## Completeness of the zone-centre basis in the k·p equation

The k·p equation is derived here with attention to one premise, the completeness of the set of zone-centre functions. When a finite set replaces the complete one, the band energies acquire an error of second order in $\mathbf k$. That error is derived below and evaluated for a one-dimensional cosine potential.

### Where completeness enters

Let $H=p^2/2m+V(\mathbf r)$, where $m$ is the free-electron mass, $\mathbf p=-i\hbar\nabla$, and $V$ is a local, bounded, lattice-periodic potential. A Bloch function is written $\psi_{n\mathbf k}=e^{i\mathbf k\cdot\mathbf r}u_{n\mathbf k}$ with $u_{n\mathbf k}$ lattice periodic. The product rule gives

$$\mathbf p\,e^{i\mathbf k\cdot\mathbf r}u=e^{i\mathbf k\cdot\mathbf r}(\mathbf p+\hbar\mathbf k)u .$$

Applying this twice, and using the fact that a local $V$ commutes with the phase factor, turns $H\psi=E\psi$ into

$$\left[\frac{p^2}{2m}+V+\frac{\hbar}{m}\mathbf k\cdot\mathbf p+\frac{\hbar^2k^2}{2m}\right]u_{n\mathbf k}=E_n(\mathbf k)\,u_{n\mathbf k}.$$

No basis has been chosen so far, so this differential equation does not depend on completeness.

At $\mathbf k=0$ the solutions are the functions $u_{n0}$ with energies $E_n\equiv E_n(0)$. The inner product is the average over one unit cell, and the $u_{n0}$ are orthonormal in it. On lattice-periodic functions $H$ is self-adjoint with a discrete spectrum, so the set of all $u_{n0}$ is complete. One may therefore write

$$u_{n\mathbf k}=\sum_{n'}c_{n'}u_{n'0}.$$

This is the step that uses completeness. Projection on $u_{n0}$ then gives the matrix

$$H_{nn'}(\mathbf k)=\left(E_n+\frac{\hbar^2k^2}{2m}\right)\delta_{nn'}+\frac{\hbar}{m}\mathbf k\cdot\mathbf p_{nn'},\qquad \mathbf p_{nn'}=\langle u_{n0}|\mathbf p|u_{n'0}\rangle ,$$

whose eigenvalues are the band energies at every $\mathbf k$.

Now let the sum run over a finite set $A$ of bands, and call the remaining bands $B$. Acting on a function built from $A$, the operator in brackets produces the extra part

$$\frac{\hbar}{m}\sum_{l\in B}\sum_{n\in A}u_{l0}\,\mathbf k\cdot\mathbf p_{ln}\,c_n .$$

This part lies outside the span of $A$, and the truncated matrix discards it. It vanishes at $\mathbf k=0$, so the truncated matrix has the correct energies there. Away from $\mathbf k=0$ it is of first order in $\mathbf k$.

### The first correction

In blocks, the eigenvalue problem of the complete matrix reads

$$H_{AA}c_A+H_{AB}c_B=Ec_A,\qquad H_{BA}c_A+H_{BB}c_B=Ec_B .$$

If $E$ is not in the spectrum of $H_{BB}$, the second equation gives $c_B=(E-H_{BB})^{-1}H_{BA}c_A$. Inserting this in the first gives

$$\left[H_{AA}+H_{AB}(E-H_{BB})^{-1}H_{BA}\right]c_A=E\,c_A .$$

The truncated problem is the first term alone. The blocks $H_{AB}$ and $H_{BA}$ contain only $(\hbar/m)\mathbf k\cdot\mathbf p$, because the other terms are diagonal. Each is of first order in $\mathbf k$, so to second order $H_{BB}$ may be replaced by its value at $\mathbf k=0$. The added matrix becomes

$$\Lambda_{nn'}(E)=\frac{\hbar^2}{m^2}\sum_{l\in B}\frac{(\mathbf k\cdot\mathbf p_{nl})(\mathbf k\cdot\mathbf p_{ln'})}{E-E_l}.$$

Take a level $E_n$ in $A$ that is not degenerate. As $\mathbf k\to0$, $E\to E_n$ and $c_A$ tends to the unit vector of band $n$. An off-diagonal $\Lambda_{nn'}$ affects the energy through its product with a k·p element, which is at least of third order. The first correction to the truncated energy is therefore

$$\Delta E_n=\frac{\hbar^2}{m^2}\sum_{l\in B}\frac{|\mathbf k\cdot\mathbf p_{nl}|^2}{E_n-E_l}.$$

Omitted bands below $E_n$ push the level up, and omitted bands above it push it down. Since $\Delta E_n$ is quadratic in $\mathbf k$, it changes the effective mass.

### Two bands of the cosine potential

Consider

$$V(x)=V_0\cos Gx,\qquad G=\frac{2\pi}{a},$$

with $a=$ 4 Å and an assumed amplitude $V_0=$ 10 eV. Energies are measured in $E_G=\hbar^2G^2/2m=$ 9.40 eV. Define

$$\kappa=\frac kG,\quad v=\frac{V_0}{E_G},\quad \varepsilon_n=\frac{E_n}{E_G},\quad \pi_{nn'}=\frac{p_{nn'}}{\hbar G}.$$

Here $v=$ 1.06. Since $(\hbar/m)kp_{nn'}=2E_G\kappa\pi_{nn'}$, the k·p matrix in units of $E_G$ is

$$h_{nn'}=(\varepsilon_n+\kappa^2)\delta_{nn'}+2\kappa\,\pi_{nn'} .$$

The bands are numbered $n=0,1,2,\dots$ from below. The zone-centre functions follow from plane waves $e^{ijGx}$, in which the operator at $k=0$ has diagonal elements $j^2$ and elements $v/2$ between neighbouring $j$. The plane waves with $|j|\le10$ are kept, and "full" below refers to this calculation. The lowest three levels are

| Band $n$ | Parity about $x=0$ | $E_n$ (eV) |
|---|---|---|
| 0 | even | −3.93 |
| 1 | odd | 8.53 |
| 2 | even | 12.4 |

Bands 3 and 4 are odd and even. The momentum operator changes parity, so $\pi_{nn'}$ vanishes between functions of equal parity.

Let $A$ consist of bands 1 and 2, which are separated at $k=0$ by the gap $g=\varepsilon_2-\varepsilon_1$, equal to 3.89 eV. Band 1 plays the part of a valence band and band 2 that of a conduction band. With phases chosen to make $\pi_{12}$ real, the truncated matrix is

$$h_A=\begin{pmatrix}\varepsilon_1+\kappa^2&2\kappa\pi_{12}\\2\kappa\pi_{12}&\varepsilon_2+\kappa^2\end{pmatrix}$$

with eigenvalues

$$\varepsilon_\pm=\frac{\varepsilon_1+\varepsilon_2}{2}+\kappa^2\pm\sqrt{\frac{g^2}{4}+4\kappa^2\pi_{12}^2}.$$

Expansion for small $\kappa$ gives

$$\varepsilon_+\simeq\varepsilon_2+(1+X)\kappa^2,\qquad \varepsilon_-\simeq\varepsilon_1+(1-X)\kappa^2,\qquad X=\frac{4\pi_{12}^2}{g}.$$

The omitted bands contribute, by the result for $\Delta E_n$,

$$\Delta\varepsilon_n=A_n\kappa^2,\qquad A_n=4\sum_{l\ne1,2}\frac{|\pi_{nl}|^2}{\varepsilon_n-\varepsilon_l},\qquad n=1,2 .$$

The off-diagonal element $\Lambda_{12}$ would need a band $l$ of parity opposite to both band 1 and band 2. These two differ in parity, so $\Lambda_{12}=0$. The corrected two-band matrix is

$$\tilde h_A=\begin{pmatrix}\varepsilon_1+(1+A_1)\kappa^2&2\kappa\pi_{12}\\2\kappa\pi_{12}&\varepsilon_2+(1+A_2)\kappa^2\end{pmatrix}.$$

In each diagonal element the energy denominator has been taken at that element's own level. For the eigenvalue near $\varepsilon_1$, the element of band 2 acts through the square of $2\kappa\pi_{12}$. A change of order $\kappa^2$ in that element shifts the eigenvalue by order $\kappa^4$, so the choice does not affect the curvature. The same holds with the two bands exchanged.

### Size of the correction in the masses

The coefficient of $\kappa^2$ in $\varepsilon_n$ equals $m/m_n$, where $1/m_n=\hbar^{-2}\,d^2E_n/dk^2$ at $k=0$. Define the electron mass $m_e=m_2$ and the hole mass $m_h=-m_1$. Then

$$\frac{m}{m_e}=X+1+A_2,\qquad \frac{m}{m_h}=X-1-A_1 .$$

For the assumed amplitude, $X=$ 7.88, $A_1=$ 0.715 and $A_2=$ −0.0557, with bands up to $l=6$ in the sums.

| Quantity | Two bands | With first correction |
|---|---|---|
| $m_e/m$ | 0.113 | 0.113 |
| $m_h/m$ | 0.145 | 0.162 |
| $m/m_e-m/m_h$ | 2 | 2.66 |

Dropping the omitted bands makes both masses too small. The correction raises the hole mass by 12 % and the electron mass by 0.63 %.

The last row isolates the effect. In the truncated model $X$ cancels from the difference of inverse masses, which is then 2 whatever the gap and the momentum element. The corrected difference is $2+A_1+A_2$, so the omitted bands alone decide its departure from 2. Here that departure is 33 % of the truncated value.

The unequal corrections follow from parity. Band 1 is odd and couples to the even band 0, which lies below it and pushes it up. Band 2 is even and has no momentum element with band 0. The omitted bands it couples to lie above it and push it down.

The correction also depends on how $A$ is chosen. The curvature of band 1 for successively larger sets is

| Bands in $A$ | $m/m_1$ |
|---|---|
| 1 | 1 |
| 1, 2 | −6.88 |
| 0, 1, 2 | −6.13 |
| 0 to 6 | −6.16 |

With band 0 included, the remaining correction to $m/m_1$ is −0.0335, smaller in magnitude than a tenth of $A_1$. For this band the failure of completeness is mainly the absence of band 0.

### Size of the correction in the energies

At finite $k$ the lower eigenvalue of $h_A$ and that of $\tilde h_A$ can be compared with the energy of band 1 from the full calculation. The errors below are the full energy minus the model energy.

| $k/G$ | Full $E_1(k)-E_1(0)$ (meV) | Error of $h_A$ (meV) | Error of $\tilde h_A$ (meV) |
|---|---|---|---|
| 0.02 | −23.0 | 2.67 | 0.0057 |
| 0.05 | −137 | 16.2 | 0.21 |
| 0.1 | −482 | 61.0 | 2.8 |

At each of these wave vectors the first correction removes more than nine tenths of the truncation error.

The two-band energy falls too steeply away from the zone centre, while the corrected energy stays close to the full one. The curves show band 1, measured from its energy at $k=0$, for $a=$ 4 Å and $V_0=$ 10 eV.

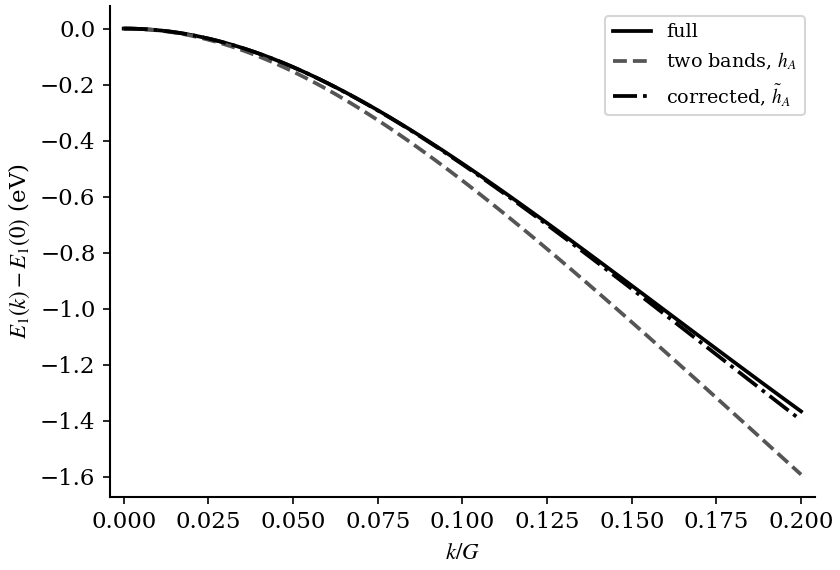

### Dependence on the strength of the potential

For small $v$ the correction can be found in closed form. Let $\theta=Gx$. At $v=0$ the zone-centre functions are $1$, $\sqrt2\sin j\theta$ and $\sqrt2\cos j\theta$, with energies $0$ and $j^2$. Even and odd functions do not mix, so perturbation theory without degeneracy applies within each parity. To first order in $v$,

$$u_0\simeq1-v\cos\theta,\qquad u_1\simeq\sqrt2\left(\sin\theta-\frac v6\sin2\theta\right),$$

$$u_2\simeq\sqrt2\left(\cos\theta+\frac v2-\frac v6\cos2\theta\right).$$

Bands 3 and 4 start from $\sqrt2\sin2\theta$ and $\sqrt2\cos2\theta$, and acquire first harmonics with relative amplitude $+v/6$. They also acquire third harmonics, which do not contribute to the elements below at first order. With $\pi=-i\,d/d\theta$,

$$|\pi_{10}|\simeq\frac v{\sqrt2},\qquad |\pi_{14}|\simeq|\pi_{23}|\simeq\left|\frac v6-2\,\frac v6\right|=\frac v6 .$$

Bands with $l>4$ have elements of order $v^2$ or higher with bands 1 and 2. The energy differences at $v=0$ are $\varepsilon_1-\varepsilon_0=1$ and $\varepsilon_1-\varepsilon_4=\varepsilon_2-\varepsilon_3=-3$. Hence, to order $v^2$,

$$A_1\simeq\left(2-\frac1{27}\right)v^2,\qquad A_2\simeq-\frac{v^2}{27}.$$

The gap follows from second-order energies. Coupling to the second harmonic lowers both levels by $v^2/12$. Coupling to the constant function raises the even level by $v^2/2$ and leaves the odd level unchanged. Therefore

$$g\simeq\frac{v^2}2,\qquad \pi_{12}^2\simeq1,\qquad X\simeq\frac8{v^2}.$$

The fractional correction to the inverse hole mass has magnitude

$$\frac{A_1}{X-1}\simeq\frac14\left(1-\frac1{54}\right)v^4 .$$

It vanishes as the fourth power of $V_0$. In a weak potential the two nearly degenerate bands thus determine the masses, although the basis of two functions remains incomplete. The numerical values in the tables come from the full sums at the assumed $V_0$, not from this limit.